# The alias matrix: limits and scaling in a half-fraction etch experiment

**Beside the formula: its premises.** Let $n$ responses obey $y=X_1\beta_1+X_2\beta_2+e$, with $\mathrm E\,e=0$ and $\mathrm{Cov}\,e=\sigma^2I$. The design, including any loss or repetition of runs, is fixed independently of $e$, and $X_1$ has full column rank $p$. A prime denotes the transpose. Fitting $X_1$ alone by least squares gives $\hat\beta_1=(X_1'X_1)^{-1}X_1'y$. Inserting $y$ yields

$$\mathrm E\,\hat\beta_1=\beta_1+A\beta_2,\qquad A=(X_1'X_1)^{-1}X_1'X_2,\qquad \mathrm{Cov}\,\hat\beta_1=\sigma^2(X_1'X_1)^{-1}.\tag{1}$$

No orthogonality was used, so (1) covers regular, nonregular and damaged designs that meet the rank condition.

Each column of $A$ holds the coefficients of one omitted column regressed on $X_1$. The remainder $R=X_2-X_1A$ is orthogonal to $X_1$. The residual vector is $R\beta_2$ plus the projection of $e$ onto $n-p$ dimensions, so the residual sum of squares has expectation

$$\mathrm E\,\mathrm{RSS}=(n-p)\sigma^2+\beta_2'R'R\beta_2.\tag{2}$$

**Beside $A$: its dimensions.** Rescale the columns by invertible diagonal matrices, $X_1\to X_1T_1$ and $X_2\to X_2T_2$. Then $A\to T_1^{-1}AT_2$, so an entry has the unit of its omitted column divided by that of its fitted column. Replicating the whole design $r$ times multiplies both $X_1'X_1$ and $X_1'X_2$ by $r$. The covariance therefore falls as $1/r$ while $A$ stays unchanged.

**Beside the setting: a model etch.** The response is the oxide thickness removed in a fixed time. Factors 1 to 4 are power, pressure, electrode gap and wafer temperature, with reference half-ranges $h_i$ of 50 W, 1 Pa, 2 mm and 10 K. Factor $i$ is displaced from its centre value by $\lambda h_ix_i$, where $x_i=\pm1$ and $\lambda>0$ stretches all ranges together. Over all ranges considered, the mean is assumed multilinear:

$$\mu=b_0+\lambda\sum_i b_ix_i+\lambda^2\sum_{i<j}b_{ij}x_ix_j+\lambda^3\sum_{i<j<k}b_{ijk}x_ix_jx_k+\lambda^4b_{1234}x_1x_2x_3x_4.$$

Each $b$ is a derivative of $\mu$ at the centre times the corresponding half-ranges, and so is a length. The constant and the four $x_i$ form $X_1$, giving $p=5$. The eleven products form $X_2$.

All numerical results belong to a model with these assumed parameters:

- noise $\sigma$ = 4 nm and power coefficient $b_1$ = 20 nm;
- $b_{12}$ = 6 nm, $b_{13}$ = 4 nm and $b_{14}$ = 2 nm;
- $b_{23}$ = 3 nm, $b_{24}$ = −1 nm and $b_{34}$ = −2 nm;
- $b_{234}$ = −0.5 nm, with the other three- and four-factor coefficients zero.

**Beside the defining relation: where the ones come from.** The half-fraction keeps the eight settings with $x_1x_2x_3x_4=1$. Since $x_i^2=1$, every product equals the product of the factors it lacks. The eight columns $1,x_1,x_2,x_3,x_4,x_1x_2,x_1x_3,x_1x_4$ are mutually orthogonal, so $X_1'X_1=8I$.

The alias matrix $A_0$ of this intact design has a one linking the constant to $x_1x_2x_3x_4$, a one linking each $x_i$ to the product of the other three, and zeros elsewhere. The two-factor terms go wholly into the residual, through the sums

$$c_1=b_{12}+b_{34},\qquad c_2=b_{13}+b_{24},\qquad c_3=b_{14}+b_{23}.$$

Their total $S=c_1+c_2+c_3$ is 12 nm.

In physical units the one that links power to the other three factors becomes $\lambda^2h_2h_3h_4/h_1$, which is 0.400 Pa·mm·K/W at $\lambda=1$. The power slope $b_1/h_1$ = 0.400 nm/W then carries a bias $b_{234}/h_1$ = −0.0100 nm/W.

**Beside "damaged": one parameter for loss and repetition.** Run seven settings $r\ge1$ times each and the all-plus setting $m\ge0$ times. Put $w=m/r$ and $t=w-1$. Let $z$ and $v$ be the fitted and omitted rows at the all-plus setting, written as columns of five and eleven ones. Then

$$X_1'X_1=r(8I+t\,zz'),\qquad X_1'X_2=r(8A_0+t\,zv').$$

Because $z'z=5$, multiplication confirms that

$$(X_1'X_1)^{-1}=\frac{I-f\,zz'}{8r},\qquad f=\frac{t}{8+5t}=\frac{w-1}{3+5w}.$$

With $t(1-5f)=8f$, equation (1) gives

$$A=A_0+f\,z\,(v-A_0'z)'.\tag{3}$$

The vector $v-A_0'z$ has ones for the six two-factor products and zeros for the rest. Every two-factor interaction thus enters every fitted coefficient with weight $f$, while the higher-order entries keep their intact values.

**Beside the error: three dimensionless groups.** Estimate $b_1$ by the fitted coefficient of $x_1$ divided by $\lambda$. By (1) and (3), its mean square error is

$$M=\frac{\sigma^2(1-f)}{8r\lambda^2}+\left(\lambda^2b_{234}+\lambda fS\right)^2.\tag{4}$$

Measured against the variance of the intact design, this reads

$$\frac{8r\lambda^2M}{\sigma^2}=1-f+(\rho_3+f\rho_2)^2,\qquad \rho_2=\frac{\sqrt{8r}\,\lambda^2S}{\sigma},\qquad \rho_3=\frac{\sqrt{8r}\,\lambda^3b_{234}}{\sigma}.$$

The six parameters $\sigma,S,b_{234},r,w,\lambda$ act on this ratio through the three groups $f,\rho_2,\rho_3$. In the limits below, $S$ and $b_{234}$ are nonzero.

**Beside $w$: imbalance saturates.** Write $f=\frac15-\frac{8}{5(3+5w)}$, which increases with $w$. Geometric series give three regimes.

| Regime | Expansion of $f$ |
|---|---|
| Setting nearly absent, $w\ll1$ | $-\frac13+\frac89w+O(w^2)$ |
| Near balance, $w\approx1$ | $\frac18t-\frac5{64}t^2+O(t^3)$ |
| Setting dominant, $w\gg1$ | $\frac15-\frac{8}{25w}+O(w^{-2})$ |

The crossover between the two plateaus is at $w=3/5$, where $f$ lies midway between them. The two-factor terms shift the expected fitted value at the all-plus setting by $5f\lambda^2S$. As $w\to\infty$ this tends to their whole contribution $\lambda^2S$, so the expected fitted plane passes through the true mean there.

The two biases in (4) have equal magnitude when $|f|=q$, with $q=\lambda|b_{234}/S|$. Inverting $f$ gives $w=(1+3f)/(1-5f)$. For $q<1/5$, the three-factor bias is therefore the larger within

$$\frac{1-3q}{1+5q}<w<\frac{1+3q}{1-5q}.$$

At $\lambda=1$ the model's window runs from 0.724 to 1.42.

**Beside $r$ and $\lambda$: the intact design.** With $f=0$, both parameters enter the error ratio through $\rho_3^2=r\lambda^6/r_\times$, where $r_\times=\sigma^2/(8b_{234}^2)$. Expanding the square root of (4) gives

$$\sqrt M=\frac{\sigma}{\lambda\sqrt{8r}}\left[1+\tfrac12\rho_3^2+O(\rho_3^4)\right]\qquad(\rho_3^2\ll1),$$

$$\sqrt M=\lambda^2|b_{234}|\left[1+\tfrac12\rho_3^{-2}+O(\rho_3^{-4})\right]\qquad(\rho_3^2\gg1).$$

Bias equals standard deviation at $r\lambda^6=r_\times$. In the model this occurs at 8.0 replicates for $\lambda=1$, or at $\lambda$ = 1.41 for one replicate. At fixed $\lambda$, further replication drives the error towards the floor $\lambda^2|b_{234}|$.

Setting $dM/d\lambda=0$ gives $\rho_3^2=1/2$, so the best range and its error are

$$\lambda_*=\left(\frac{r_\times}{2r}\right)^{1/6},\qquad M_*=3\sigma^2\left(\frac{|b_{234}|}{16r\sigma}\right)^{2/3}.$$

With the range reoptimised at each $r$, the root mean square error falls as $r^{-1/3}$. For $r=1$, $\lambda_*$ = 1.26 and $\sqrt{M_*}$ = 1.37 nm.

**Beside a lost setting: the exponent changes.** For $m=0$, $f=-1/3$ and (4) becomes

$$M=\frac{\sigma^2}{6r\lambda^2}+\frac{\lambda^2S^2}{9}\left(1-\frac{3\lambda b_{234}}{S}\right)^2.$$

The bias now starts at first order in $\lambda$. Its two parts cross at $\lambda_d=|S/(3b_{234})|$, which is 8.0 in the model. They cancel there if $S$ and $b_{234}$ share a sign, and add otherwise.

For $\lambda\ll\lambda_d$, replacing the bracket by one gives a minimum at

$$\lambda_0=\left(\frac{3\sigma^2}{2rS^2}\right)^{1/4},\qquad M_0=\frac29\lambda_0^2S^2.$$

To find the correction, put $\lambda=\lambda_0s$ and $\varepsilon=3\lambda_0b_{234}/S$, so that $M/M_0=\frac12[s^{-2}+s^2(1-\varepsilon s)^2]$. Stationarity requires $s-s^{-3}-3\varepsilon s^2+2\varepsilon^2s^3=0$. Linearising about $s=1$ gives $4(s-1)=3\varepsilon$, and hence at this minimum

$$\lambda=\lambda_0\left[1+\tfrac34\varepsilon+O(\varepsilon^2)\right],\qquad M=M_0\left[1-\varepsilon+O(\varepsilon^2)\right].$$

Since $\varepsilon\propto r^{-1/4}$, the correction vanishes at large $r$, and the root mean square error falls as $r^{-1/4}$. For $r=1$ the model has $\lambda_0$ = 0.639 and $\varepsilon$ = −0.0799. The corrected values are $\lambda$ = 0.601 and $\sqrt M$ = 3.76 nm, against 0.606 and 3.75 nm from numerical minimisation.

Can a better choice of range make up for a lost setting? The plot shows $\sqrt M$ against $\lambda$ for the intact design and for $m=0$, at $r=1$, $\sigma$ = 4 nm and $S$ = 12 nm, each with the model's $b_{234}$ = −0.5 nm and with $b_{234}=0$. Narrowing the range recovers only part of the loss: the minimum moves from $\lambda$ = 1.26 to 0.606, where the three-factor term matters little, but the least error still rises from 1.37 nm to 3.75 nm.

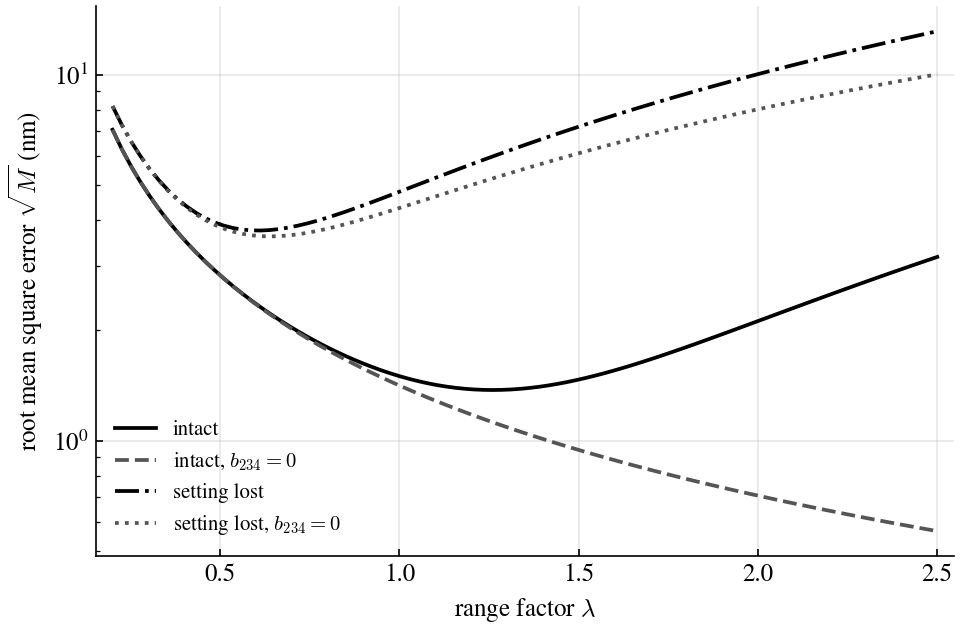

**Beside a lost wafer: replication dilutes it.** One missing run means $m=r-1$, so $f=-1/(8r-5)$. Its bias in units of the intact standard deviation is

$$f\rho_2=-\frac{\lambda^2S}{\sigma\sqrt{8r}}\left[1+\frac{5}{8r}+O(r^{-2})\right].$$

This decays as $r^{-1/2}$, whereas the same quantity for a lost setting, $-\rho_2/3$, grows as $r^{1/2}$. The bias from the single missing run drops below the three-factor bias when $r>(5+1/q)/8$. At $\lambda=1$ the model's threshold is 3.62.

**Beside the residual: what it fails to show.** Take $\lambda=1$, and let $J$ be the $3\times3$ matrix of ones. The three- and four-factor columns coincide with fitted columns and leave no remainder. For the three distinct two-factor columns,

$$R'R=r(8I+tJ-5tfJ)=8r(I+fJ).$$

Equation (2) becomes

$$\mathrm E\,\mathrm{RSS}=(7r+m-5)\sigma^2+8r\left(c_1^2+c_2^2+c_3^2+fS^2\right).$$

At $m=0$ the last bracket equals $\sum_k(c_k-S/3)^2$. A common shift of the three $c_k$ then changes the bias and leaves the residual unchanged. The cause is that the eight orthogonal columns sum to zero at each of the seven surviving settings, so $x_1x_2+x_1x_3+x_1x_4$ lies in the span of $X_1$.

For $r=1$, losing the run lowers the model's expected residual mean square, $\mathrm E\,\mathrm{RSS}/(n-5)$, from 9.33 $\sigma^2$ to 1.50 $\sigma^2$. The same loss raises the magnitude of the bias from 0.500 nm to 4.50 nm.

**Beside $S$: when fitting the interactions pays.** Keep $\lambda=1$, let $m\ge1$, and fit all eight orthogonal columns. Each coefficient is then a signed sum of the eight setting means divided by 8. The coefficient of $x_1$ is unbiased for $b_1+b_{234}$, with variance $\sigma^2(7/r+1/m)/64$.

The estimate $\hat S$ weights the all-plus and all-minus means by $3/8$ and the other six by $-1/8$, so

$$\mathrm{Var}\,\hat S=\frac{\sigma^2}{64}\left(\frac9m+\frac{15}r\right).$$

For the target $b_1+b_{234}$, the five-term fit exceeds the eight-term fit in mean square error by

$$f^2S^2+\frac{\sigma^2(1-f)}{8r}-\frac{\sigma^2}{64}\left(\frac7r+\frac1m\right)=f^2\left(S^2-\mathrm{Var}\,\hat S\right).$$

For $w\ne1$ the crossover thus lies at $|S|=S_\times=(\mathrm{Var}\,\hat S)^{1/2}$. Its limiting forms are

$$S_\times\simeq\frac{3\sigma}{8\sqrt m}\left(1+\frac{5w}{6}\right)\quad(w\ll1),\qquad S_\times\simeq\frac{\sigma}{8}\sqrt{\frac{15}{r}}\left(1+\frac{3}{10w}\right)\quad(w\gg1).$$

The leading terms meet at $w=3/5$. For $r=2$ and $m=1$, $S_\times$ = 2.03 nm. The model's $S$ exceeds this, so the eight-term fit has the smaller error for that target.

**Beside "nonregular": fractions without damage.** Form twelve rows from the eleven cyclic shifts of $(+,+,-,+,+,+,-,-,-,+,-)$ and one row of minus signs. Assign the first four columns of this Plackett–Burman design to the factors, which gives $X_1'X_1=12I$.

Each entry of $A$ is then a column sum of a product, divided by 12. The sums of $x_1x_2x_3$, $x_1x_2x_4$, $x_2x_3x_4$ and $x_1x_2x_3x_4$ are $-4$, and that of $x_1x_3x_4$ is $+4$. The estimate of $b_1$ has variance $\sigma^2/(12\lambda^2)$ and bias

$$\tfrac13\left[\lambda(b_{34}-b_{23}-b_{24})-\lambda^2b_{234}-\lambda^3b_{1234}\right].$$

Unless $b_{34}=b_{23}+b_{24}$, this bias starts at first order in $\lambda$, although the fitted columns are orthogonal.

**Beside the run count: the designs compared.** At $\lambda=1$, the five-term fit estimates the model's $b_1$ with the following errors.

| Design | Runs | Bias (nm) | Standard deviation (nm) | $\sqrt M$ (nm) |
|---|---|---|---|---|
| Intact half-fraction | 8 | -0.50 | 1.41 | 1.50 |
| All-plus run lost | 7 | -4.50 | 1.63 | 4.79 |
| All-plus run repeated | 9 | 0.42 | 1.36 | 1.42 |
| Two replicates, one all-plus run lost | 15 | -1.59 | 1.04 | 1.90 |
| Plackett–Burman | 12 | -1.17 | 1.15 | 1.64 |

The fifteen-run design has the smallest standard deviation of the five. Its total error nevertheless exceeds that of the intact eight runs, because its imbalance admits the two-factor interactions with weight $f=-1/11$.